Dropping non-degeneracy in the Lieb maximisation: Be-like ions

We use Hartree atomic units and the nonrelativistic Hamiltonian H_λ[v] = T + λV + Σᵢ v(rᵢ), with kinetic energy T, electron repulsion V and λ ≥ 0. Its ground-state energy E_λ[v] is a minimum of affine functions of v, so the Lieb functional

F_λ[n] = sup_v { E_λ[v] − ∫ v n d³r }   (1)

is a concave maximisation. By Lieb's theorem it equals the minimum of Tr Γ(T + λV) over ensembles Γ with density n.

Where non-degeneracy enters

Assume that a maximiser v_λ exists, with an isolated, non-degenerate ground state |0⟩. Perturbation theory gives the gradient n_(λ,v) − n, where n_(λ,v) is the ground-state density in v, and the Hessian

χ_λ(r,r′) = −2 Re Σ_(j>0) ⟨0|n̂(r)|j⟩⟨j|n̂(r′)|0⟩/ω_j,

with density operator n̂ and excitation energies ω_j. The envelope theorem gives dF_λ/dλ = ⟨0|V|0⟩, which integrates to the Hartree-exchange-correlation energy F₁ − F₀. At λ = 0 the state is the determinant of the Kohn-Sham potential v_s, so the slope is the Hartree plus exchange energy E_H + E_x. If F_λ can be expanded in λ and differentiated in n, then v_λ = −δF_λ/δn, up to a constant, and

F_λ = F₀ + λ(E_H + E_x) + O(λ²),
v_λ = v_s − λ(v_H + v_x) + O(λ²).   (2)

Non-degeneracy has made the gradient unique, kept the denominators ω_j positive and selected the state that fixes the slope.

A degenerate level

For four electrons in v_s = −Z/r at λ = 0, two fill 1s and two occupy the eight degenerate 2s and 2p spin orbitals, giving 28 ground states. Take the target density

n_w = 2ρ_1s + 2(1 − w)ρ_2s + 2wρ_2p,   0 < w < 1,

where the ρ are normalised, spherically averaged hydrogenic orbital densities. Each n_w is an ensemble ground-state density of v_s, so v_s maximises (1) for all these w: E₀[v] has a kink there. The virial theorem gives F₀ = 5Z²/4.

The level contains two ¹S states, |s⟩ from 1s²2s² and |p⟩ from 1s²2p². Write A = ⟨s|V|s⟩, B = ⟨p|V|p⟩ and ⟨s|V|p⟩ = −C, with phases such that C > 0, and put D = (B − A)/2. The mixture of these states with weights 1 − w and w has density n_w. We adopt its repulsion, (1 − w)A + wB, as the ensemble counterpart of E_H + E_x.

The first correction

Insert v = v_s − λu into (1), with u bounded and spherical. This raises 2p relative to 2s by λσ, where σ = ∫u(ρ_2s − ρ_2p)d³r. Apart from a common shift, which cancels in (1), the first-order ¹S matrix has diagonal elements A and B + 2σ and off-diagonal element −C. Its lower eigenvalue is

e(σ) = A + D + σ − R,   R = √[(D + σ)² + C²].

Provided no other term of the level lies lower, degenerate perturbation theory gives

F_λ[n_w] ≥ F₀ + λ[e(σ) − 2wσ] + O(λ²).

The bracket is strictly concave and is greatest where e′(σ) = 1 − (D + σ)/R = 2w. There R = C/(2√[w(1 − w)]) and

σ = −D + C(1 − 2w)/(2√[w(1 − w)]),   (3)

and the bracket equals

W = (1 − w)A + wB − 2C√[w(1 − w)].   (4)

For an upper bound take the state √(1 − w)|s⟩ + √w|p⟩. The configurations differ in two orbitals, so the density has no cross term and equals n_w. The repulsion is W, hence F_λ ≤ F₀ + λW. For those w at which the proviso holds at the σ of (3), the two bounds give

F_λ[n_w] = F₀ + λW + O(λ²).   (5)

The last term of (4) is the correction: a correlation energy of first order in λ, whereas correlation in (2) starts at second order.

For these w, a maximiser of the form v_s − λu + O(λ²) must have the splitting (3), which is σ = −½ dW/dw. The term −D comes from the mixture, and the second term is the correction to the splitting. The curvature of E_λ with respect to the splitting λσ is, to leading order, e″/λ = −C²/(λR³), so the Hessian diverges as λ → 0.

Size in the beryllium sequence

Scaling lengths by 1/Z turns the coupling into λ/Z. The integrals A, B and C are therefore proportional to Z, and the remainder in (5) is O(Z⁰) at large Z. For Z = 1 the radial functions are

P_1s = 2r exp(−r),   P_2s = r(1 − r/2)exp(−r/2)/√2,   P_2p = r² exp(−r/2)/√24.

Let J_k(a,b) and K_k(a,b) be the integrals over r and r′ of P_a²(r)P_b²(r′) and P_a(r)P_b(r)P_a(r′)P_b(r′), respectively, with kernel min(r,r′)^k/max(r,r′)^(k+1). The Slater-Condon rules give

A = J₀(1s,1s) + 2I_s + J₀(2s,2s),
B = J₀(1s,1s) + 2I_p + J₀(2p,2p) + (2/5)J₂(2p,2p),
C = K₁(2s,2p)/√3,

with I_s = 2J₀(1s,2s) − K₀(1s,2s) and I_p = 2J₀(1s,2p) − K₁(1s,2p)/3. For charge Z this yields A = 1.5710 Z, B = 1.7788 Z and C = 0.05074 Z.

The ion has v = −Z/r, hence σ = 0 and e(0) = 1.5593 Z. Among the remaining terms, the lowest of each configuration is ³P:

2s2p: J₀(1s,1s) + I_s + I_p + J₀(2s,2p) − K₁(2s,2p)/3 = 1.6241 Z,
2p²: B − (3/5)J₂(2p,2p) = 1.7261 Z.

Both exceed e(0), so the proviso holds at σ = 0. A splitting shifts these terms by σ and 2σ, respectively. At the σ of (3) their gaps above e(σ) are, up to constants, C/(2√[w(1 − w)]) and C√[(1 − w)/w]. Both gaps fall as w rises towards 1/2 and close at w = 0.481, so (5) holds for w below this value. As Z → ∞ the ion's scaled density tends to that of n_w with

w = ½[1 − D/√(D² + C²)] = 0.0507.

For this limiting density the correction lowers the slope by 0.0223 Z, or 1.43 % of W. Its contribution to F₁ − F₀ is −8.48 eV at Z = 14 and −15.8 eV at Z = 26. The leading curvature is −1.66/(λZ).

The slope W of F_λ[n_w] at λ = 0 is plotted in units of Z against w, over the range where (5) holds, together with the repulsion (1 − w)A + wB of the mixture. The gap between the curves is the correction, which opens as √w, so W first falls although the mixture's repulsion rises linearly. The minimum of W, where σ = 0, lies at the ion's limiting weight w = 0.0507 and equals e(0) = 1.5593 Z.

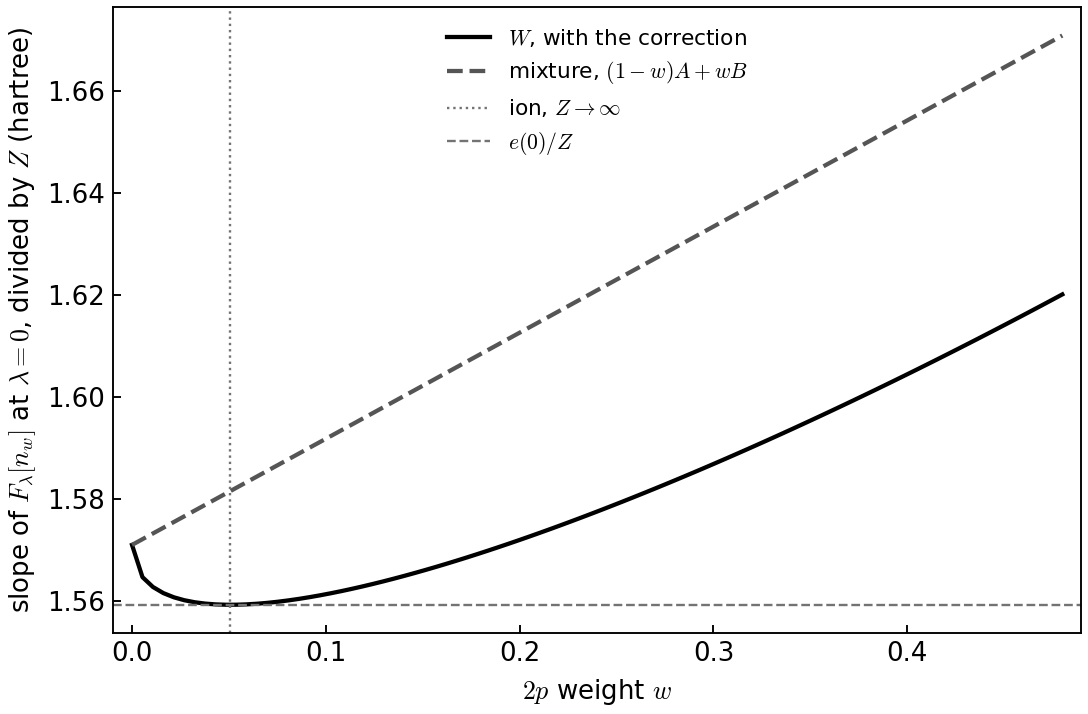

For this density the correction to the 2s–2p splitting is as large as the term it corrects. The second term of (3) equals D = 0.104 Z and cancels the first. Without it the two diagonal elements would coincide, and the lower ¹S eigenvector would have the 2p² weight 1/2 instead of the required 0.0507.